Asymmetric catenary plasma profile in a p-i-n diode

Lecturer: The lightly doped layer of a p-i-n diode fills −d < x < d, with the p+ emitter at x = −d and the n+ emitter at x = d. Forward current density J > 0 flows towards +x, and q > 0 is the elementary charge. We want the density n(x) of the electron-hole plasma in that layer.

Student: Which premises do you need?

Lecturer: Six.

(a) The problem is one-dimensional and steady.
(b) Injection is high and the layer is quasi-neutral: |p − n| is so small beside n that we replace p by n, and p′ by n′, in the transport equations. A prime means d/dx.
(c) The mobilities μ_n and μ_p are constant, and the Einstein relation holds: D_n = μ_n V_T and D_p = μ_p V_T, with V_T = kT/q.
(d) Net recombination is n/τ per volume and time, with constant τ.
(e) Current is drift plus diffusion.
(f) The emitters are ideal: no electron current enters the p+ side and no hole current enters the n+ side.

Premise (f) reads

J_n(−d) = 0, J_p(−d) = J; J_p(d) = 0, J_n(d) = J. (1)

Student: If p equals n, doesn't Poisson's equation restrict the field?

Lecturer: Premise (b) makes the difference small; it doesn't make it zero. Poisson's equation links that small difference to the slope of the field E. We leave E free and let the currents determine it:

J_n = q μ_n n E + q D_n n′, (2)
J_p = q μ_p n E − q D_p n′. (3)

Student: Then you have an unknown field multiplying an unknown density. That is a nonlinear problem.

Lecturer: The product nE can be eliminated. Divide (2) by D_n and (3) by D_p. By the Einstein relation both drift terms become q n E/V_T, so subtraction removes them:

J_n/D_n − J_p/D_p = 2q n′. (4)

What remains is linear in n. Now use continuity. In steady state the electron and hole balances are

J_n′ = q n/τ, J_p′ = −q n/τ. (5)

Their sum says that J = J_n + J_p doesn't depend on x. Differentiate (4) and insert (5):

2q n″ = (1/D_n + 1/D_p) q n/τ.

Define the ambipolar diffusion coefficient and length by

D_a = 2 D_n D_p/(D_n + D_p), L_a = √(D_a τ).

Then 1/D_n + 1/D_p = 2/D_a, and the equation becomes

n″ = n/L_a². (6)

Student: Equation (6) treats left and right alike. Where could an asymmetry come from?

Lecturer: From the edges. Put (1) into (4):

n′(−d) = −J/(2q D_p), n′(d) = J/(2q D_n). (7)

If D_n > D_p, the slope at the p+ edge is the steeper one.

Student: Why the factor 2? At the p+ edge holes carry all the current, so why isn't the slope −J/(q D_p)?

Lecturer: Because half of that hole current is drift. At x = −d the electron current vanishes, so (2) gives n E = −V_T n′. Put this into the drift term of (3): q μ_p n E = −q D_p n′. Drift and diffusion of holes are equal there, and each supplies J/2. At the n+ edge the same argument holds for electrons.

Student: Fine. Solve it.

Lecturer: The general solution of (6) is

n = A cosh(x/L_a) + C sinh(x/L_a).

Write S = sinh(d/L_a) and K = cosh(d/L_a). The edge slopes are

n′(d) = (A S + C K)/L_a,
n′(−d) = (−A S + C K)/L_a.

Subtract the second from the first and use (7):

(2/L_a) A S = (J/2q)(1/D_n + 1/D_p) = J/(q D_a).

Since L_a/D_a = τ/L_a, this gives

A = J τ/(2q L_a S).

Now add the two slopes:

(2/L_a) C K = (J/2q)(1/D_n − 1/D_p) = −(J/2q)(D_n − D_p)/(D_n D_p).

Introduce the mobility contrast

B = (μ_n − μ_p)/(μ_n + μ_p) = (D_n − D_p)/(D_n + D_p).

Then (D_n − D_p)/(D_n D_p) = B (D_n + D_p)/(D_n D_p) = (2/D_a) B, so

C = −B J τ/(2q L_a K).

Both S and K are positive, so A and C are uniquely fixed. The profile is

n(x) = (J τ/(2q L_a)) [cosh(x/L_a)/sinh(d/L_a) − B sinh(x/L_a)/cosh(d/L_a)]. (8)

Student: There is a minus sign in front of B. With faster electrons, the plasma is denser at the p+ side, away from the emitter that injects the electrons. Can you defend that without repeating the algebra?

Lecturer: Use (7). The slower carrier needs the steeper gradient to carry its J/2 by diffusion. For μ_n > μ_p that is the hole, and it carries the current at the p+ edge. The density therefore climbs more steeply towards that edge. To turn slopes into densities, write (8) as one shifted catenary. Let

t = B tanh(d/L_a), x_m = L_a artanh t.

Both mobilities are positive, so |B| < 1 and |t| < tanh(d/L_a) < 1. Hence x_m is real and lies inside the layer. From the coefficients, C = −A t. With t = tanh(x_m/L_a) and the addition theorem for cosh,

n(x) = n_min cosh((x − x_m)/L_a), n_min = A √(1 − t²). (9)

So n is positive everywhere in the layer, and its minimum is at x_m. For B > 0 that point lies on the n+ side of the centre. The p+ edge is farther from it, and the density there is higher.

Student: Does the asymmetry change the amount of stored plasma?

Lecturer: Integrate (8) over the layer. The sinh term is odd and drops out; the integral of cosh(x/L_a) is 2 sinh(d/L_a) times L_a. Therefore

∫ n dx = J τ/q, taken from −d to d. (10)

B has gone. At fixed J and τ the mobility contrast moves plasma from one side to the other without changing its total. Equation (5) gives the same answer directly: J_n rises from 0 to J across the layer, so (q/τ) ∫ n dx = J.

Student: You eliminated the field. How do I know that a field exists which satisfies both current equations?

Lecturer: Add (2) and (3) and solve for it:

E = [J/q − (D_n − D_p) n′]/[(μ_n + μ_p) n]. (11)

The density is positive, so E is finite. With this E the sum of the currents is J, and (4) fixes their difference in the required way. These two linear relations determine J_n and J_p. Differentiating them and using (6) returns (5), while (7) returns (1).

Student: If electrons are 8 times as mobile as holes, is the plasma also that many times denser at the p+ edge?

Lecturer: Evaluate (8) at both edges and multiply numerator and denominator by tanh(d/L_a):

n(−d)/n(d) = [1 + B tanh²(d/L_a)]/[1 − B tanh²(d/L_a)]. (12)

For B > 0 this increases with tanh², which is below 1. The ratio is therefore less than (1 + B)/(1 − B) = μ_n/μ_p. The density ratio stays below the mobility ratio.

Student: Show me numbers for a 4H-SiC diode.

Lecturer: Take a model of a 10 kV 4H-SiC diode at T = 300 K, with μ_n/μ_p = 8 and J = 100 A/cm². The remaining inputs are assumed:

- mean field at the blocking voltage: 10⁶ V/cm
- electron mobility: μ_n = 800 cm²/(V s)
- high-injection lifetime: τ = 2 × 10⁻⁶ s
- donor density in the layer: N_D = 3 × 10¹⁴ cm⁻³

The results belong to this model. Blocking voltage divided by mean field gives a thickness of 100 µm, and half of it is d = 50 µm. The hole mobility is μ_p = 100 cm²/(V s). Then:

- D_n = 20.7 cm²/s and D_p = 2.59 cm²/s
- D_a = 4.60 cm²/s
- L_a = 30.3 µm and d/L_a = 1.65
- B = 0.778
- prefactor J τ/(2q L_a) = 2.06 × 10¹⁷ cm⁻³

Equation (8) gives the edge densities:

n(−d) = 3.70 × 10¹⁷ cm⁻³ at the p+ edge,
n(d) = 7.30 × 10¹⁶ cm⁻³ at the n+ edge.

Their ratio is 5.08, below the mobility ratio of 8, as (12) requires. Equation (9) puts the minimum at x_m = 27.7 µm, which is 22.3 µm from the n+ edge. The density there is n_min = 5.68 × 10¹⁶ cm⁻³.

Student: And the high-injection premise? You put donors in the layer and then ignored them.

Lecturer: If the layer is neutral, n − p = N_D. Relative to n this difference is largest at the minimum of the plasma density, where (n − p)/n = N_D/n_min = 0.00528 in this model. That is small beside 1, as premise (b) requires. The total from (10), divided by the thickness, gives a mean density of 1.25 × 10¹⁷ cm⁻³. The same current and lifetime with B = 0 would give that same mean, with equal densities at the two edges.

Position x runs from the p+ edge on the left to the n+ edge on the right in the plot of n(x), drawn for B = 0.778 and for B = 0 with J = 100 A/cm², τ = 2 × 10⁻⁶ s, d = 50 µm and L_a = 30.3 µm held fixed. The two curves cross at the centre: the mobility contrast raises the density on the p+ side, lowers it on the n+ side and moves the minimum towards the n+ edge. The horizontal line marks the mean density, which both profiles share.

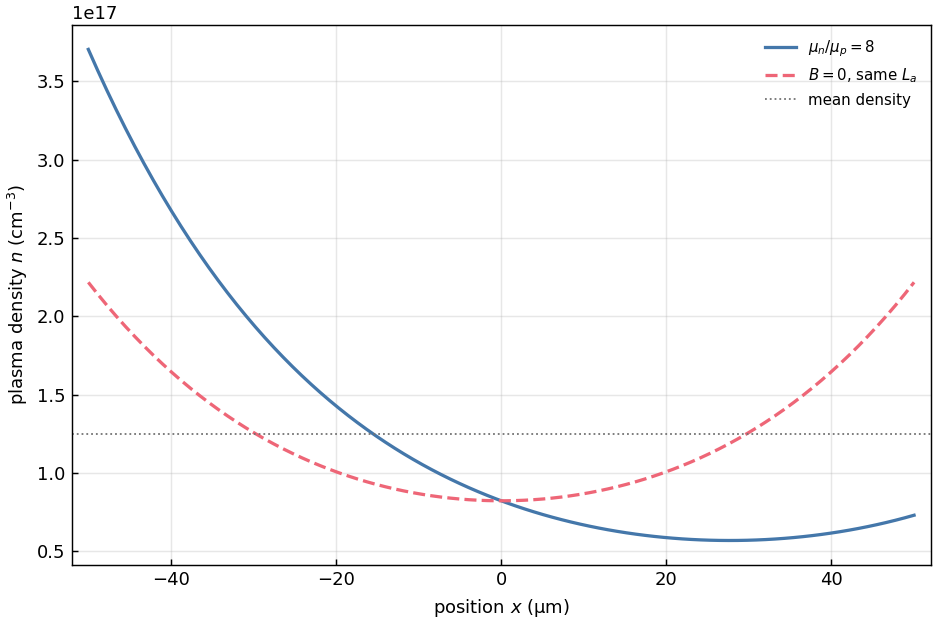

